# Appendix: Equivalent damage thickness for diffuse methyl loss

## A.1 Quantities, premises and result

A mesoporous organosilica film of thickness $H$ occupies $0\le x\le H$, with the surface that faces an ammonia plasma at $x=0$. Before exposure it contains $n_0$ methyl groups per unit film volume at every depth. After exposure the density is $n(x)$, and $f(x)=n(x)/n_0$ is the surviving fraction. The reactive radicals from the plasma are treated as one species with concentration $c(x,t)$ in the pores.

**Infrared signal.** The baseline-corrected area $B$ of the methyl band is taken as proportional to the number of methyl groups per unit area of film. The coefficient is the same at every depth and is unchanged by the plasma, as is $H$. With $B_0$ the area before exposure, the equivalent damage thickness is defined as

$$d=H\,\frac{B_0-B}{B_0}=\int_0^H\left[1-f(x)\right]dx .$$

It is the thickness of a layer which, if stripped of all its methyl while the rest of the film stayed intact, would give the same infrared loss.

**Radical dose.** A methyl group reacts with radicals at first order in each reactant, with rate constant $k$. The dimensionless dose at depth $x$, accumulated over the whole exposure, is

$$\tau(x)=k\int c(x,t)\,dt,\qquad T=\tau(0).$$

The radicals diffuse through the pores with diffusivity $D$ and are lost on the pore walls with frequency $\nu$, both constant. Their consumption by methyl is neglected as a premise. Then

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial x^2}-\nu c .$$

The pores contain no radicals before the exposure and none after the last radicals have decayed. Integration over time therefore removes the left-hand side, and multiplication by $k$ gives

$$D\,\tau''=\nu\,\tau .$$

In a film that extends to large depth the bounded solution is

$$\tau(x)=T\,e^{-x/L},\qquad L=\sqrt{D/\nu}.$$

This holds for any time dependence of the radical concentration at the surface, because that history enters through $T$ alone.

**Result.** For a thick film, meaning the limit $H/L\to\infty$ at fixed $T$ and $L$,

$$\boxed{\,d=L\,\mathrm{Ein}(T),\qquad \mathrm{Ein}(T)=\int_0^T\frac{1-e^{-u}}{u}\,du\,}$$

The integrand tends to 1 as $u\to0$, so the integral converges at its lower limit.

## A.2 First derivation: rate equation and depth integral

This route finds the methyl profile and integrates the missing part over depth.

**Step 1: the profile.** At a fixed depth the methyl density obeys

$$\frac{\partial n}{\partial t}=-k\,c(x,t)\,n .$$

Division by $n$ and integration over the exposure give

$$\ln\frac{n(x)}{n_0}=-k\int c(x,t)\,dt=-\tau(x).$$

With the exponential dose profile, the surviving fraction is

$$f(x)=\exp\left(-T e^{-x/L}\right).$$

**Step 2: the integral.** In the thick-film limit,

$$d=\int_0^\infty\left[1-\exp\left(-T e^{-x/L}\right)\right]dx .$$

The integrand is at most $T e^{-x/L}$, because $1-e^{-u}\le u$ for $u\ge0$. The integral is therefore finite.

**Step 3: dose as the variable.** Let $u=T e^{-x/L}$ be the local dose. It falls strictly with depth, so each depth corresponds to one value of $u$:

$$x=L\ln\frac{T}{u},\qquad dx=-L\,\frac{du}{u}.$$

The surface $x=0$ becomes $u=T$, and $x\to\infty$ becomes $u\to0$. The minus sign reverses the limits, and

$$d=L\int_0^T\frac{1-e^{-u}}{u}\,du=L\,\mathrm{Ein}(T).$$

The factor $L/u$ is the depth interval per unit of local dose. The factor $1-e^{-u}$ is the fraction of methyl lost at that dose.

## A.3 Second derivation: an average over sharp fronts

This route follows individual methyl groups. It assigns each group a threshold dose, finds how deep groups of a given threshold are removed, and averages that depth. It uses neither the rate equation for the density nor the methyl profile.

**Step 1: the distribution of thresholds.** A group that has survived so far reacts during a small increment $\Delta\tau$ of local dose with probability $\Delta\tau+o(\Delta\tau)$, whatever dose it has already received. Divide a dose $s$ into $m$ equal increments. The probability of surviving all of them is

$$\lim_{m\to\infty}\left(1-\frac{s}{m}\right)^m=e^{-s},$$

where the terms $o(1/m)$ in each factor do not alter the limit. Let the threshold of a group be the dose at which it reacts. The probability that the threshold exceeds $s$ is $e^{-s}$, so the probability density of thresholds is $p(s)=e^{-s}$. This density is the same at every depth, since the groups are chemically alike.

**Step 2: the front for one threshold.** Select the groups with thresholds between $s$ and $s+ds$. They have reacted wherever the local dose has reached $s$:

$$T e^{-x/L}\ge s .$$

For $s<T$ this means $x\le X(s)$, with

$$X(s)=L\ln\frac{T}{s}.$$

Within this class the boundary is sharp: every group above $X(s)$ has reacted and every group below it remains. For $s>T$ no group of the class has reacted at any depth.

**Step 3: the average.** The class makes up a fraction $e^{-s}ds$ of all methyl groups and is stripped to depth $X(s)$. It contributes $X(s)\,e^{-s}ds$ to the equivalent thickness. The sum over classes is

$$d=L\int_0^T e^{-s}\ln\frac{T}{s}\,ds .$$

**Step 4: reduction to Ein.** Write the logarithm as an integral,

$$\ln\frac{T}{s}=\int_s^T\frac{du}{u},$$

so that

$$d=L\int_0^T ds\int_s^T du\;\frac{e^{-s}}{u}.$$

The integrand is positive, and Tonelli's theorem permits the order of integration to be exchanged. The region is $0<s<u<T$. Integration over $s$ first gives

$$d=L\int_0^T\frac{du}{u}\int_0^u e^{-s}\,ds
=L\int_0^T\frac{1-e^{-u}}{u}\,du=L\,\mathrm{Ein}(T).$$

**The logarithmic form.** The integral of Step 3 also yields the behaviour at large dose. Extend its range to infinity and subtract the added part:

$$\frac dL=\int_0^\infty e^{-s}\ln\frac{T}{s}\,ds+\int_T^\infty e^{-s}\ln\frac{s}{T}\,ds .$$

Since $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$, with $\gamma$ Euler's constant, the first term is $\ln T+\gamma$. Integration by parts turns the second into $E_1(T)=\int_T^\infty e^{-s}s^{-1}ds$. Hence

$$\mathrm{Ein}(T)=\ln T+\gamma+E_1(T),\qquad 0<E_1(T)<\frac{e^{-T}}{T}.$$

At large dose the equivalent thickness thus grows as the logarithm of the dose. At small dose, $u-u^2/2\le1-e^{-u}\le u$ gives

$$T-\frac{T^2}{4}\le\mathrm{Ein}(T)\le T,$$

so $d$ approaches $LT$ as $T\to0$.

The full result $d/L=\mathrm{Ein}(T)$ is compared in the figure with its small-dose limit $T$ and its large-dose form $\ln T+\gamma$, as functions of the surface dose. It lies below the first and above the second throughout, and passes from one to the other at doses of order one.

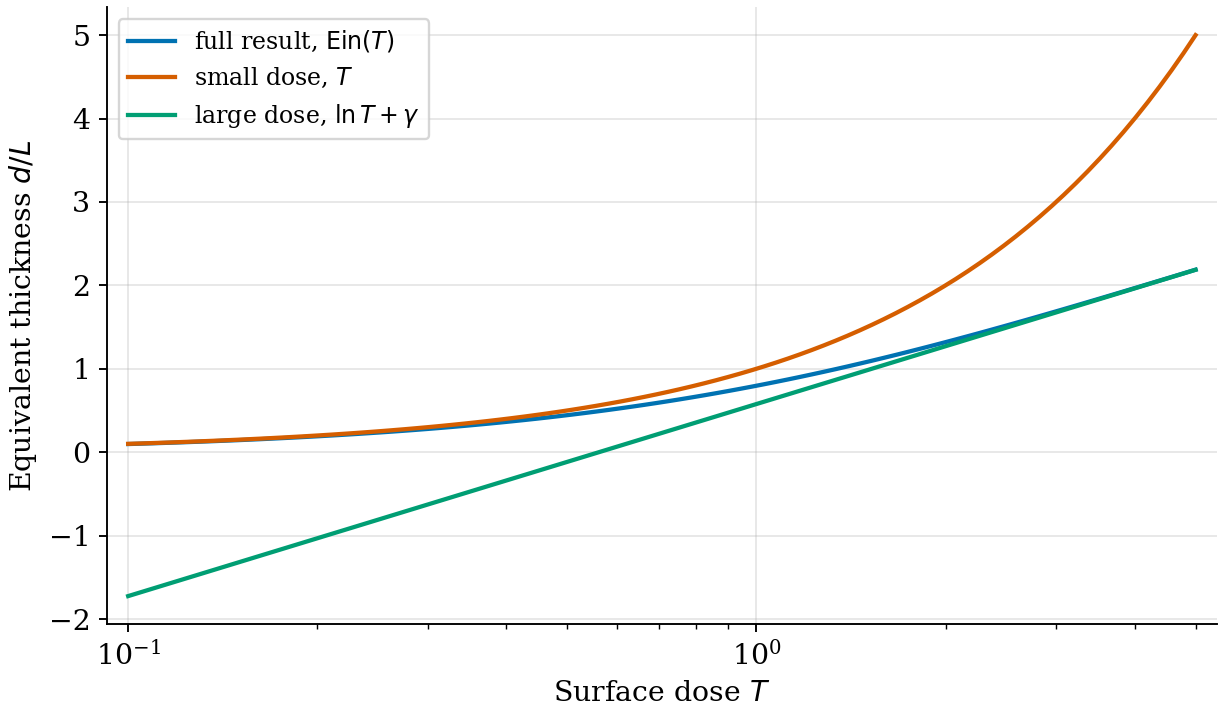

## A.4 What each route assumes

**Shared premises.** Both routes use the following:

- a uniform initial methyl density and a band area proportional to the methyl column;
- a local dose $T e^{-x/L}$, hence constant $D$ and $\nu$ and no radical consumption by methyl in the transport equation;
- a reaction probability per unit dose that is the same for all groups and independent of earlier exposure;
- a film in the limit $H/L\to\infty$.

The transport premise can be stated as a limit. Let $\phi$ be the porosity and let each methyl reaction consume one radical. Per unit pore volume, reaction with methyl then removes radicals at the rate $k n c/\phi$, compared with $\nu c$ on the walls. Since $n\le n_0$, the ratio of the two is at most $k n_0/(\phi\nu)$, and the premise is the limit in which this number tends to zero.

**The first route** treats methyl as a continuous density that obeys a deterministic rate law. First order in methyl enters in Step 1, where division by $n$ produces the logarithm. Another local rate law can be inserted at that point. If the loss is second order in methyl, with the dose scaled so that $df/d\tau=-f^2$, then $f=1/(1+\tau)$ and the same change of variable gives

$$d=L\int_0^T\frac{du}{1+u}=L\ln(1+T).$$

The function Ein is therefore tied to first-order loss, while the factor $L/u$ comes from the exponential dose profile.

**The second route** treats methyl as separate groups with random thresholds. First order enters as the absence of memory in Step 1. The average gives the expected loss. For the measured loss to equal it, the number $N$ of groups in the probed area must be large. If the groups react independently, the number lost is a sum of $N$ independent variables that take the values 0 and 1. Each has a variance of at most $1/4$, so the standard deviation of the lost fraction is at most $1/(2\sqrt N)$, which tends to zero as $N$ grows.

This route extends to groups of unequal reactivity. Suppose that a fraction $w$ has rate constant $k$ and the remainder has rate constant $\rho k$, both fractions being the same at every depth. The fraction of thresholds below $u$ is then

$$w\left(1-e^{-u}\right)+(1-w)\left(1-e^{-\rho u}\right),$$

which replaces $1-e^{-u}$ in Step 4. With $T$ still defined by $k$,

$$d=L\left[w\,\mathrm{Ein}(T)+(1-w)\,\mathrm{Ein}(\rho T)\right].$$

## A.5 Evaluation for a model film

The model film has an assumed decay length $L=$ 40 nm, an assumed surface dose $T=$ 5 and an assumed thickness $H=$ 300 nm. The thick-film result is $\mathrm{Ein}(T)=$ 2.19 and $d=$ 87.5 nm. The table adds two further assumed doses at the same $L$.

| Surface dose $T$ | $d$ (nm) | Surviving fraction at $x=0$ | Surviving fraction at $x=d$ |
|---|---|---|---|
| 0.5 | 17.8 | 0.607 | 0.726 |
| 5 | 87.5 | 0.00674 | 0.571 |
| 20 | 143 | 2.06 × 10⁻⁹ | 0.570 |

**Meaning of the depth $d$.** The methyl that survives above $x=d$ equals the methyl lost below it:

$$\int_0^d f\,dx=\int_d^\infty(1-f)\,dx .$$

This follows on subtracting $\int_0^d(1-f)\,dx$ from both sides of $d=\int_0^\infty(1-f)\,dx$. The surviving fraction at $x=d$ follows from the logarithmic form:

$$f(d)=\exp\left(-T e^{-\mathrm{Ein}(T)}\right)=\exp\left(-e^{-\gamma-E_1(T)}\right).$$

As $T\to\infty$ it tends to $\exp(-e^{-\gamma})=$ 0.570. The equivalent thickness therefore does not mark a boundary between stripped and intact material.

**Effect of a longer exposure.** Doubling the dose adds

$$L\int_T^{2T}\frac{1-e^{-u}}{u}\,du<L\ln2 .$$

For the model film the increase from $T=$ 5 is 27.7 nm, and the bound is 27.7 nm.

**Finite thickness.** Suppose first that the exponential dose profile continues unchanged down to $x=H$. The lower limit in the first derivation becomes $T e^{-H/L}$, and the equivalent thickness is

$$d_H=L\left[\mathrm{Ein}(T)-\mathrm{Ein}\left(T e^{-H/L}\right)\right].$$

Since $\mathrm{Ein}(z)\le z$, the thick-film formula exceeds $d_H$ by at most $L T e^{-H/L}$. A relative error in $d$ below a chosen value thus requires a thickness that depends on $T$ as well as on $L$. In the model film the excess is 0.111 nm.

Suppose instead that the substrate neither passes nor consumes radicals. Then $\tau'(H)=0$, and the solution of $D\tau''=\nu\tau$ is

$$\tau(x)=T\,\frac{\cosh[(H-x)/L]}{\cosh(H/L)} .$$

At fixed $x$ this tends to $T e^{-x/L}$ as $H\to\infty$. It is also at most $2T e^{-x/L}$ for $0\le x\le H$, which follows on writing

$$\frac{\cosh[(H-x)/L]}{\cosh(H/L)}=\frac{e^{-x/L}+e^{-(2H-x)/L}}{1+e^{-2H/L}}$$

and using $2H-x\ge x$. The lost fraction $1-e^{-\tau}$ is then bounded by the integrable function $2T e^{-x/L}$, and dominated convergence gives $d\to L\,\mathrm{Ein}(T)$ for this boundary condition too. In the model film the equivalent thickness with the blocking substrate differs from the thick-film value by 0.00194 nm, less than the difference for the truncated exponential.